QUESTION

Two-state model of a liquid-amorphous phase: where does the excess heat capacity come from if ΔG_d is linear in T?

I am setting up a single phase description that covers both the liquid and the amorphous state of a pure metal, gold in my case. Per mole of atoms, at fixed pressure, I write

  G = G_am + x ΔG_d + RT [x ln x + (1 − x) ln(1 − x)]

where x is the fraction of atoms in the liquid-like state and the rest are in the amorphous, solid-like state. For a first try I take ΔG_d = A + BT with assumed values A = 12.5 kJ/mol and B = −R. My notes then give these results:

  x = 1 / (1 + exp(ΔG_d/RT))
  G_L = G_am − RT ln(1 + exp(−ΔG_d/RT))
  excess heat capacity = x dΔH_d/dT + x(1 − x) ΔH_d²/(RT²)

Two things bother me.

(1) At a given x, everything I have added to G_am is linear in T. So −T ∂²G/∂T² gives me no excess heat capacity at all, while the last formula gives a positive one. Which is right?

(2) The recipe picks one value of x by minimising G. If atoms really switch between two states, x should fluctuate. Would adding up all the possibilities, instead of picking the best one, give the same formulas?

ANSWER

Both heat capacities are right, but they answer different questions. Yours is the heat capacity with x frozen. The one in your notes is the heat capacity when x follows its equilibrium value as T changes, and the extra term is the heat taken up by atoms that change state. As for (2), adding up all the possibilities gives the same three formulas. Below I derive them once by minimisation and once by counting.

CONVENTIONS

All quantities are per mole of atoms, and all temperature derivatives are at constant pressure. The subscript d marks a difference, liquid-like minus amorphous:

  ΔG_d = G_liq − G_am
  ΔS_d = −dΔG_d/dT
  ΔH_d = ΔG_d + T ΔS_d

Differentiating the last line gives dΔH_d/dT = T dΔS_d/dT, because the terms dΔG_d/dT and ΔS_d cancel. "Excess" means relative to the amorphous state with x = 0. In the two derivations ΔG_d may be any smooth function of T. The linear form comes in afterwards.

DERIVATION 1: MINIMISE, THEN LET THE MINIMUM MOVE

Step 1: the equilibrium fraction.

Differentiate your G with respect to x at fixed T:

  ∂G/∂x = ΔG_d + RT ln[x/(1 − x)]
  ∂²G/∂x² = RT / [x(1 − x)]

The slope runs from −∞ at x → 0 to +∞ at x → 1. The second derivative is positive in between, so the slope rises steadily and crosses zero once. That crossing is the minimum of G:

  ln[x/(1 − x)] = −ΔG_d/RT
  x = 1 / (1 + exp(ΔG_d/RT))

Step 2: the Gibbs energy at the minimum.

Replace ΔG_d in G by −RT ln[x/(1 − x)], which is what the minimum condition says:

  G_L − G_am = −RT x ln x + RT x ln(1 − x) + RT x ln x + RT (1 − x) ln(1 − x)
             = RT ln(1 − x)

From step 1, 1 − x = 1/(1 + exp(−ΔG_d/RT)). Therefore

  G_L = G_am − RT ln(1 + exp(−ΔG_d/RT))

Step 3: entropy and enthalpy.

G_L(T) is G(T, x) evaluated at x = x(T), so the chain rule gives

  dG_L/dT = ∂G/∂T + (∂G/∂x)(dx/dT)

The second term vanishes because ∂G/∂x = 0 at the minimum. For the first derivative it therefore makes no difference whether x is held fixed or allowed to move:

  S_L = −∂G/∂T = S_am + x ΔS_d − R [x ln x + (1 − x) ln(1 − x)]

Adding T S_L to G_L cancels the mixing terms:

  H_L = H_am + x ΔH_d

Step 4: the heat capacity.

The heat capacity needs one more derivative, and now the motion of x matters:

  C_L = T dS_L/dT = −T ∂²G/∂T² − T (∂²G/∂x∂T)(dx/dT)

The first term is the one you calculated. At fixed x the mixing term is linear in T and drops out, which leaves

  −T ∂²G/∂T² = C_am + x T dΔS_d/dT = C_am + x dΔH_d/dT

For the second term we need dx/dT. The condition ∂G/∂x = 0 holds at every T, so its total derivative along the equilibrium path is zero:

  ∂²G/∂x∂T + (∂²G/∂x²)(dx/dT) = 0
  dx/dT = −(∂²G/∂x∂T) / (∂²G/∂x²)

The mixed derivative, taken at the minimum, is

  ∂²G/∂x∂T = −ΔS_d + R ln[x/(1 − x)]
           = −ΔS_d − ΔG_d/T
           = −ΔH_d/T

With ∂²G/∂x² from step 1 this gives

  dx/dT = x(1 − x) ΔH_d/(RT²)

The second term of C_L is then (+ΔH_d)(dx/dT), and the result is

  C_L − C_am = x dΔH_d/dT + x(1 − x) ΔH_d²/(RT²)

This settles your question (1). For ΔG_d = A + BT we have ΔH_d = A, so the first term is zero, as you found. The second term comes from dx/dT, which a derivative at fixed x leaves out. It cannot be negative: whichever sign ΔH_d has, heating moves atoms towards the state of higher enthalpy.

Step 4 is plotted here for your assumed values A = 12.5 kJ/mol and B = −R, as the excess heat capacity against temperature with x frozen and with x in equilibrium. The frozen result is zero throughout, while the equilibrium one rises to a maximum and then falls as T increases. The gap between the two curves is the term from dx/dT.

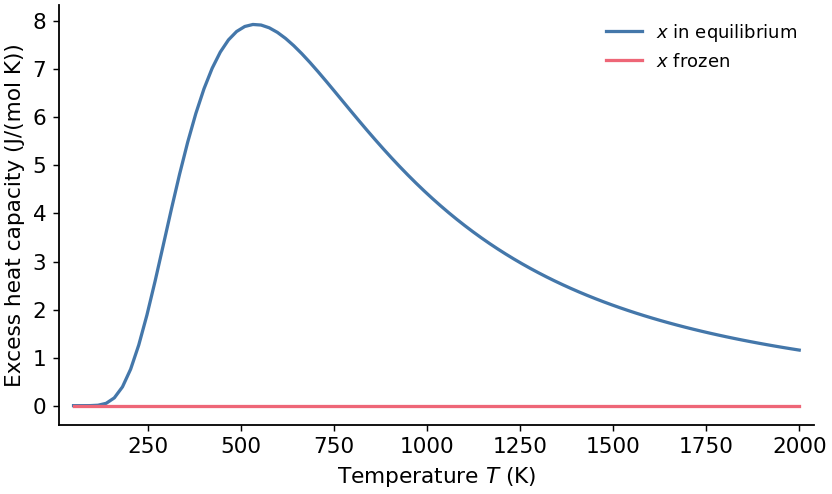

DERIVATION 2: COUNT EVERY ARRANGEMENT

This route starts again from N individual atoms. It uses neither your expression for G nor a minimum.

Step 1: the weight of an arrangement.

Each labelled atom is in one of two states. Let μ_am(T) and μ_liq(T) be the Gibbs energies per atom of the two states at the given pressure. Each already includes the vibrations and volume changes that belong to its state. If the atoms do not influence one another's choice, an arrangement with n chosen atoms in the liquid-like state has the statistical weight

  exp[−(N − n) μ_am/kT] × exp[−n μ_liq/kT]

Take out the common factor exp(−N μ_am/kT). What remains is wⁿ, with

  w = exp[−(μ_liq − μ_am)/kT] = exp(−ΔG_d/RT)

The last step multiplies numerator and denominator by Avogadro's number.

Step 2: the sum, and the Gibbs energy.

There are C(N, n) = N!/[n!(N − n)!] ways to choose the n atoms. The binomial theorem adds up all of them:

  Z = Σ C(N, n) wⁿ = (1 + w)^N,  n = 0, 1, …, N

The Gibbs energy of the N atoms is −kT times the logarithm of the total weight:

  N μ_am − kT ln Z = N [μ_am − kT ln(1 + w)]

Converted to one mole of atoms, this is

  G_L = G_am − RT ln(1 + exp(−ΔG_d/RT))

No large-N limit was taken, so this holds for any N.

Step 3: the mean fraction and its spread.

The probability of finding n liquid-like atoms is P(n) = C(N, n) wⁿ/Z. Applying the operation w d/dw to wⁿ multiplies it by n. Applied once to ln Z it gives the mean of n, and applied twice it gives the variance:

  ⟨n⟩ = w d(ln Z)/dw = N w/(1 + w)
  ⟨n²⟩ − ⟨n⟩² = w d⟨n⟩/dw = N w/(1 + w)²

With x = ⟨n⟩/N these become

  x = w/(1 + w) = 1 / (1 + exp(ΔG_d/RT))
  ⟨n²⟩ − ⟨n⟩² = N x(1 − x)

So the fraction does fluctuate, as you suspected. Its standard deviation is √[x(1 − x)/N], which shrinks as N grows.

Step 4: the heat capacity from the spread.

Let h_am and h_liq be the enthalpies per atom of the two states, and Δh = h_liq − h_am = ΔH_d/N_A, where N_A is Avogadro's number. The mean enthalpy of the N atoms is

  ⟨H⟩ = N h_am + ⟨n⟩ Δh

Its temperature derivative has three parts:

  d⟨H⟩/dT = N dh_am/dT + ⟨n⟩ dΔh/dT + Δh d⟨n⟩/dT

The last part requires the change of the probabilities with T. The Gibbs–Helmholtz relation gives

  d(ln w)/dT = −d(ΔG_d/RT)/dT = ΔH_d/(RT²)

Since ln P(n) = ln C(N, n) + n ln w − ln Z, and d(ln Z)/d(ln w) = ⟨n⟩,

  dP(n)/dT = P(n) (n − ⟨n⟩) ΔH_d/(RT²)

Multiply by n and sum over n:

  d⟨n⟩/dT = (⟨n²⟩ − ⟨n⟩²) ΔH_d/(RT²) = N x(1 − x) ΔH_d/(RT²)

Insert this in d⟨H⟩/dT and convert to one mole:

  C_L − C_am = x dΔH_d/dT + x(1 − x) ΔH_d²/(RT²)

This is the formula of the first derivation, now with a statistical reading. The factor x(1 − x) ΔH_d² measures how widely the enthalpies of the atoms are spread over the two states. If all atoms sit in one state there is no spread, and the second term vanishes.

YOUR PARAMETERS

With ΔG_d = A + BT and B = −R we have ΔH_d = A and ΔS_d = R. Writing u = A/RT, the results become

  x = 1 / (1 + exp(u − 1))
  C_L − C_am = R u² x(1 − x)

Since A and B are assumed, the numbers below describe the model and are not data for gold. They also take x to be in equilibrium at each temperature.

  T = 600 K:
    ΔG_d = 7.51 kJ/mol
    x = 0.182
    G_L − G_am = −1.00 kJ/mol
    C_L − C_am = 7.76 J/(mol K)

  T = 1000 K:
    ΔG_d = 4.19 kJ/mol
    x = 0.377
    G_L − G_am = −3.93 kJ/mol
    C_L − C_am = 4.41 J/(mol K)

  T = 1400 K:
    ΔG_d = 0.860 kJ/mol
    x = 0.482
    G_L − G_am = −7.65 kJ/mol
    C_L − C_am = 2.39 J/(mol K)

  T = 1800 K:
    ΔG_d = −2.47 kJ/mol
    x = 0.541
    G_L − G_am = −11.7 kJ/mol
    C_L − C_am = 1.44 J/(mol K)

What the frozen calculation misses. Heat the model from 1000 K to 1400 K. With x in equilibrium, the excess enthalpy x A rises by 1.31 kJ/mol. With x frozen it does not rise at all.

Half and half. The two states are equally populated where ΔG_d = 0, which is at T = −A/B = 1503 K. Nothing jumps there: x passes smoothly through 1/2.

A ceiling on x. Since A is positive, dx/dT is positive and x rises with T. As T → ∞, u → 0 and x approaches

  1 / (1 + exp(B/R)) = e/(1 + e) = 0.731

So with B = −R the model never becomes fully liquid-like, however hot it is. The ceiling is set by B alone. If you want it closer to 1, make B more negative, which means a larger ΔS_d.

The heat-capacity peak. Set the derivative of ln[u² x(1 − x)] with respect to u to zero. Because dx/du = −x(1 − x), this gives

  2/u = 1 − 2x = tanh[(u − 1)/2]
  u tanh[(u − 1)/2] = 2

For u < 1 the left side of the last line is negative. For u > 1 it is a product of two positive, rising factors, so there is one solution, u = 2.80. The excess heat capacity vanishes at both ends, T → 0 and T → ∞, so this solution is its maximum. It lies at T = A/(Ru) = 538 K, with a height of 7.94 J/(mol K). All four temperatures listed above are higher than this, which is why the excess heat capacity falls down the list.

Two checks on the area. If A and B stay constant from T = 0 upwards, the excess heat capacity integrates to

  ∫ (C_L − C_am) dT = A e/(1 + e) = 9.14 kJ/mol
  ∫ (C_L − C_am)/T dT = R ln(1 + e) = 10.9 J/(mol K)

with both integrals running from 0 to ∞. The first is A times the ceiling on x. The second is the high-temperature limit of the excess entropy in step 3 of derivation 1. A wrong factor in the heat capacity would spoil both.

WHAT EACH ROUTE ASSUMES

Derivation 1 (minimisation) assumes:

• One number x describes the internal state of the phase.
• G is a straight line in x plus the ideal mixing term. This form is put in at the start and is not derived.
• x reaches the minimum of G at every temperature. If x is arrested, the term with dx/dT drops out and your frozen result applies.
• ΔG_d depends on T and pressure but not on x, and it can be differentiated twice with respect to T.

Derivation 2 (counting) assumes:

• Each atom can be labelled and is in one of exactly two states.
• The Gibbs energy of a state does not depend on what the other atoms are doing. This independence turns the sum into a binomial.
• The arrangements occur with their equilibrium statistical weights at the given T and pressure. This takes the place of the minimum condition.
• ΔG_d can be differentiated twice with respect to T, as before.

It does not assume the mixing entropy, and it does not need N to be large.

Why picking the best x agrees with adding everything up. The sum Z has N + 1 positive terms. It is therefore at least as large as its largest term t, and at most (N + 1) t. Per mole of atoms, the Gibbs energy from t alone and the one from all of Z differ by at most

  RT ln(N + 1)/N

which goes to zero as N → ∞. In the same limit Stirling's formula turns (1/N) ln C(N, n) into −[x ln x + (1 − x) ln(1 − x)] with x = n/N, so finding the largest term is the same as minimising your G. For a block of 1000 atoms at 1000 K the bound is 57.4 J/mol, and the standard deviation of the liquid-like fraction is 0.0153.

What changes if the atoms do interact. Suppose you add a term L x(1 − x) to G, with L constant. The sum in derivation 2 is then no longer a binomial, but derivation 1 still goes through. The minimum condition becomes

  ΔG_d + L(1 − 2x) + RT ln[x/(1 − x)] = 0

and the two second derivatives become

  ∂²G/∂x∂T = −[ΔH_d + L(1 − 2x)]/T
  ∂²G/∂x² = RT/[x(1 − x)] − 2L

At a minimum where the second of these is positive, the term due to moving x is T (∂²G/∂x∂T)²/(∂²G/∂x²), that is

  x(1 − x) [ΔH_d + L(1 − 2x)]² / {T [RT − 2L x(1 − x)]}

For L = 0 this returns to x(1 − x) ΔH_d²/(RT²). The closed formulas for x and G_L in your notes therefore belong to the case L = 0, where the atoms choose their states independently.